Gas-curtain isolation in spatial atomic layer deposition: a worked problem with margin notes

PROBLEM

A silicon solar wafer receives an Al₂O₃ passivation film at atmospheric pressure. It floats on a nitrogen bearing below a flat, fixed injector head. It passes a zone with aluminium precursor, then a nitrogen curtain, then a zone with water vapour. The curtain is fed by a narrow slot across the wafer. Nitrogen leaves the slot on both sides and reaches the edge of each zone after the curtain length L.

Given:
– gap between head and wafer, h = 20 µm
– wafer speed, U = 0.5 m/s
– curtain length on each side of the slot, L = 2 mm
– length of each dose zone, L_dose = 10 mm
– wafer width, W = 160 mm
– pressure at both zone edges, p₀ = 100 kPa
– largest slot overpressure that the supply delivers, 800 Pa
– permitted leak, ε = 10⁻⁶
– permitted fraction of unreacted surface sites after a dose, f = 0.001

Assumed for a model gas and a model surface:
– gas viscosity, μ = 2.5 × 10⁻⁵ Pa s
– diffusivity of either reactant in the gas, D = 20 mm²/s
– time constant of the slower half-reaction, τ = 2 ms

The numerical answers belong to this model.

Find:
(a) the pressure gradient at which the net gas stream begins to oppose the wafer;
(b) the gradient and the slot overpressure that hold the leak to ε;
(c) the nitrogen feed of the curtain;
(d) the leak at gaps of 18 µm and 22 µm, with the overpressure of (b) kept;
(e) the highest wafer speed that satisfies both isolation and saturation.

CONVENTIONS AND PREMISES

The x axis points along the wafer motion. The edge of the precursor zone is at x = 0 and the slot is at x = L. The y axis runs from the head, y = 0, to the wafer, y = h, and η = y/h. The gas velocity v is positive along x. The gradient G = dp/dx is positive when the slot has the higher pressure. Two speeds are used throughout:

V = h²G/(12μ), u = V − U/2.

The leak is the gap-averaged precursor density at the slot divided by that at x = 0.

The flow is steady and parallel to x, with constant density and viscosity and no slip at the walls. The precursor is dilute, and the walls take up none of it inside the curtain.

SOLUTION, AS MARGIN NOTES

Note 1. At “net opposing velocity”: where 1/12 and 1/2 come from.

In steady parallel flow the pressure force balances the viscous force:

μ d²v/dy² = G.

Two integrations with v(0) = 0 and v(h) = U give

v = U y/h − (G/2μ) y(h − y).

The average of y/h over the gap is 1/2, and the average of y(h − y) is h²/6. The mean velocity is therefore U/2 − h²G/(12μ) = −u. The moving wafer drags the gas along at half its own speed on average, and the pressure gradient pushes it back at speed V.

The net stream opposes the wafer when u > 0, which means

G > 6μU/h².

Answer (a), with units:

G_c = 6 × (2.5 × 10⁻⁵ Pa s) × (0.5 m/s) / (20 µm)² = 188 Pa/mm.

Over the length L this gradient amounts to 375 Pa.

Note 2. At “opposing”: the mean opposes, but the gas at the wafer does not.

With G expressed through V, the profile reads

v = η [U − 6(1 − η)V].

At the wafer, η = 1, this equals U for every value of V. No pressure gradient reverses the gas that touches the wafer. For V > U/6, the velocity is positive in a layer of thickness

δ = (h/6)(U/V)

next to the wafer. At the threshold of (a), V = U/2 and δ = h/3. The condition u > 0 thus concerns the average over the gap. It leads to isolation through diffusion across the gap, which moves precursor out of the forward layer and into the returning gas. The next note puts this exchange into the calculation.

Note 3. At “D_eff”: what it contains and why it belongs in a steady leak.

The precursor density c obeys

v ∂c/∂x = D (∂²c/∂x² + ∂²c/∂y²).

Try a profile that decays into the curtain, c = e^(−λx) φ(η). Write κ = λh and w(η) = hv/D, whose gap average is w̄ = −uh/D. Then

φ″ + κ(w + κ)φ = 0, with φ′ = 0 at both walls,

where primes denote derivatives with respect to η. Integrating across the gap removes φ″:

∫(w + κ)φ dη = 0, with η from 0 to 1.

Now take κ small at fixed w − w̄, with w̄ of the same order as κ. Put φ = 1 + κφ₁, where φ₁ averages to zero. At first order,

φ₁″ = −(w − w̄).

The integrated condition becomes w̄ + κ + κ∫wφ₁ dη = 0. Since φ₁ averages to zero, w may be replaced by w − w̄ = −φ₁″ in the last integral. Integration by parts then turns that integral into ∫(φ₁′)² dη.

The slope φ₁′ follows from the velocity profile:

φ₁′ = (h/D) [Uη(1 − η)/2 − Vη(1 − η)(1 − 2η)].

The first term is even about mid-gap and the second is odd, so their product integrates to zero. The two squares give

∫(φ₁′)² dη = (h²/D²)(U²/120 + V²/210).

Solving for κ = λh yields

λ = u/D_eff, D_eff = D + (h²/D)(U²/120 + V²/210).

The drag term and the pressure term add even though the two flows oppose each other, because each enters as a square. The added part is the Taylor–Aris dispersion of the combined flow.

Note 4. At “the leak is about exp(−uL/D_eff)”: in this model the exponential is an upper bound.

A constant density also solves the transport equation. Take the density inside the curtain as the sum of a constant and the decaying profile of Note 3, and neglect all other solutions. The gap average is then

c̄ = A + B e^(−λx).

In the steady state, with no uptake by the walls, the precursor flux along x does not depend on x. The flux of the exponential part would vary as e^(−λx), so it must be zero. The constant part carries the flux J = −uA per unit area of the gap cross-section.

Let c₀ be the average at x = 0, so that B = c₀ − A. At the slot,

c̄(L) = c₀ e^(−λL) + A(1 − e^(−λL)).

Precursor that passes the slot is swept onward, so J ≥ 0 and A ≤ 0. Hence

c̄(L)/c₀ ≤ e^(−uL/D_eff).

Equality holds for J = 0. Designing with the exponential therefore keeps the leak at or below the target.

The reduction can be found too. Beyond the slot, pressure and drag act in the same direction, and the mean speed is u_R = V + U/2. Take the density there as uniform along x and match the gap averages at the slot. Then J = u_R c̄(L), and elimination of A gives

c̄(L)/c₀ = E/[1 + (u_R/u)(1 − E)], E = e^(−uL/D_eff).

Note 5. At “needs a pressure gradient”: the design equation is quadratic.

Setting the exponential equal to ε requires uL/D_eff = Λ, with Λ = ln(1/ε) = 13.8. Because D_eff contains V, this is an equation for V:

V = V₁ + aV²,

V₁ = U/2 + (Λ/L)[D + h²U²/(120D)],

a = Λh²/(210LD).

The leak stays within ε when V − V₁ − aV² ≥ 0, which holds between the two roots. The smallest V that meets this condition is the lower root, written here without a difference of nearly equal numbers:

V = 2V₁/[1 + √(1 − 4aV₁)].

The data give:

V₁ = 0.38844 m/s
a = 6.58 × 10⁻⁴ s/m
V = 0.38854 m/s
u = V − U/2 = 0.139 m/s
D_eff = 20.056 mm²/s

Answer (b):

G = 12μV/h² = 12 × (2.5 × 10⁻⁵ Pa s) × (0.389 m/s) / (20 µm)² = 291 Pa/mm,

Δp = GL = (291 Pa/mm) × (2 mm) = 583 Pa.

The overpressure exceeds that of the threshold by the factor 1.55. The threshold stops the net stream, and the excess supplies the decay.

Dispersion raises D by 0.280 percent at these data. The small-κ expansion can be checked at the same point. An expansion of φ in three cosine functions turns the cross-gap equation into a determinant, whose root is κ = 0.13816. The formula gives uh/D_eff = 0.13816.

With the sweep beyond the slot included, the leak falls from 10⁻⁶ to 1.78 × 10⁻⁷.

Note 6. At “isolation”: how much depends on diffusion across the gap.

At the design point the forward layer of Note 2 has the thickness

δ = (1/6) × (20 µm) × (0.5 m/s) / (0.389 m/s) = 4.29 µm.

Integrating the positive part of the profile gives its flow. Divided by h, this flow is the speed

V(3s² − s³) = 0.0498 m/s, with s = δ/h = (1/6)(U/V).

If diffusion were switched off and gas entered this layer with density c₀, each streamline in it would bring that density to the slot. The flux would be c₀ times that speed, although the net stream opposes the wafer. With diffusion the flux is u_R c̄(L), which is c₀ times 0.114 µm/s.

Diffusion can do this because it evens out the density across the gap while the wafer moves a small fraction of L. A density variation of the form cos(πη) decays at the rate π²D/h². During one such decay time the wafer moves

Uh²/(π²D) = 1.01 µm,

which is less than a thousandth of L.

Note 7. At “constant density”: a check with the pressure just found.

The overpressure equals 0.583 percent of p₀. For an ideal gas at uniform temperature, steady molar flow keeps the product of pressure and u constant along x. The value of u at the slot is then lower than at the zone edge by 0.579 percent. The constant-density premise leaves out this variation.

Note 8. At “curtain”: the two sides, and the feed.

Both zone edges have the pressure p₀ and both sides have the length L, so the pressure-driven speed is V on each side. Toward the precursor zone the nitrogen moves at u = V − U/2. Toward the water zone it moves at u_R = V + U/2.

Water vapour that diffuses back toward the slot meets the faster stream. Reversing the sign of V leaves the dispersion formula unchanged, so its decay exponent is larger by

u_R/u = (0.639 m/s) / (0.139 m/s) = 4.61.

The side facing the precursor zone therefore sets the overpressure. If the wafer reverses its motion, the two sides exchange roles.

The feed is the sum of both outflows, in which the wafer speed cancels:

Q = Wh(u + u_R) = 2WhV = Wh³G/(6μ).

Answer (c):

Q = 2 × (160 mm) × (20 µm) × (0.389 m/s) = 2.49 cm³/s,

measured at the temperature and pressure of the gap.

Note 9. At “gap h”: with fixed overpressure, a narrower gap weakens the opposing stream.

At fixed Δp and L the gradient G is fixed, and V varies as h². The drag speed U/2 does not depend on h. A smaller gap therefore weakens the opposing stream and leaves the drag as it was. The net stream vanishes at

h_c = √(6μU/G) = 16.0 µm.

Answer (d), with V and D_eff recalculated for each gap and the leak taken as the exponential:

– h = 18 µm: V = 0.315 m/s, u = 0.0647 m/s, leak 0.00157
– h = 20 µm: V = 0.389 m/s, u = 0.139 m/s, leak 10⁻⁶
– h = 22 µm: V = 0.470 m/s, u = 0.220 m/s, leak 2.99 × 10⁻¹⁰

Closing the gap from 20 µm to 18 µm raises the leak more than a thousandfold. Opening it to 22 µm lowers the leak, while the feed, which varies as h³ at fixed G, grows by the factor 1.33.

The leak falls by orders of magnitude as the gap widens by a few micrometres. The curves show the exponential bound and the leak with the sweep beyond the slot included (Note 4), both against h, with the overpressure held at 583 Pa, the wafer speed at 0.5 m/s and the curtain length at 2 mm. The bound meets the permitted leak at the given gap of 20 µm, while the curve with the sweep lies lower and meets it at a narrower gap.

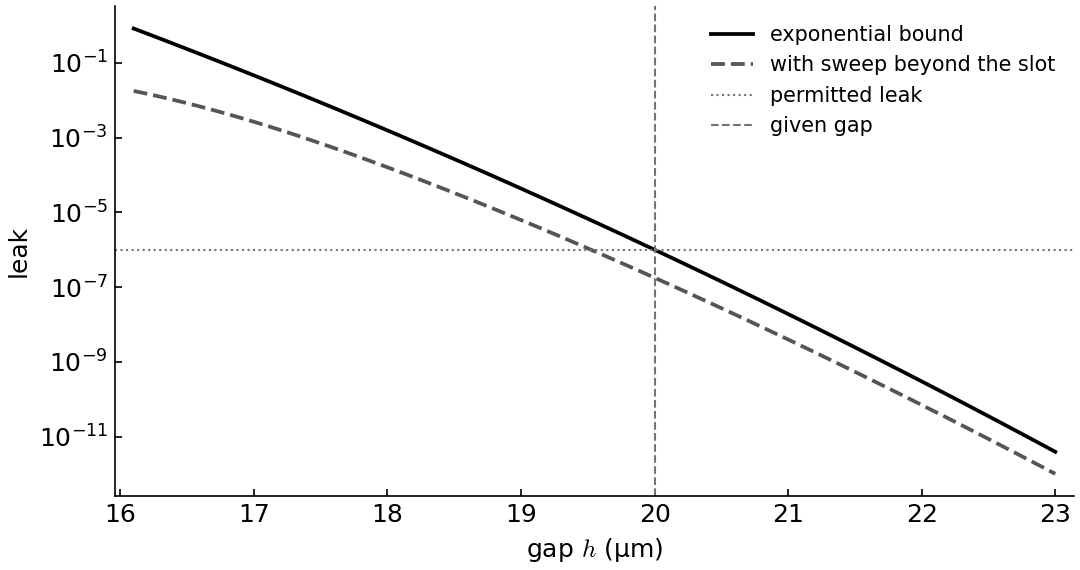

Note 10. At “saturation separately bounds U”: a second clock.

Let θ be the fraction of surface sites that have reacted. At constant reactant density in the dose zone, take first-order uptake:

dθ/dt = (1 − θ)/τ, θ(0) = 0.

The solution is θ = 1 − e^(−t/τ). The unreacted fraction falls to f after

t_sat = τ ln(1/f) = (2 ms) × 6.91 = 13.8 ms.

A point on the wafer spends the time L_dose/U in the zone. Saturation to this level therefore requires

U ≤ L_dose/t_sat = (10 mm) / (13.8 ms) = 0.724 m/s.

This bound contains neither G nor h. A stronger curtain does not lengthen the dose, and a longer dose zone does not strengthen the curtain. At the given speed of 0.5 m/s the unreacted fraction is 4.54 × 10⁻⁵, so the dose is sufficient.

The highest speed must satisfy both conditions. In Note 5, V₁ rises with U, and V rises with V₁, so the overpressure found from the exponential rises with speed. It is enough to test isolation at the saturation bound. Replacing U by 0.724 m/s gives V = 0.501 m/s and

Δp = 12μLV/h² = 751 Pa.

The supply delivers 800 Pa, which is more. Isolation can thus be held up to the saturation bound.

Answer (e): the highest speed is 0.724 m/s. Saturation sets it, and a slot overpressure of 751 Pa is enough for isolation at this speed.

ANSWERS TOGETHER

(a) G_c = 188 Pa/mm.
(b) G = 291 Pa/mm and Δp = 583 Pa.
(c) Q = 2.49 cm³/s.
(d) Leak 0.00157 at 18 µm and 2.99 × 10⁻¹⁰ at 22 µm.
(e) U = 0.724 m/s, with Δp = 751 Pa.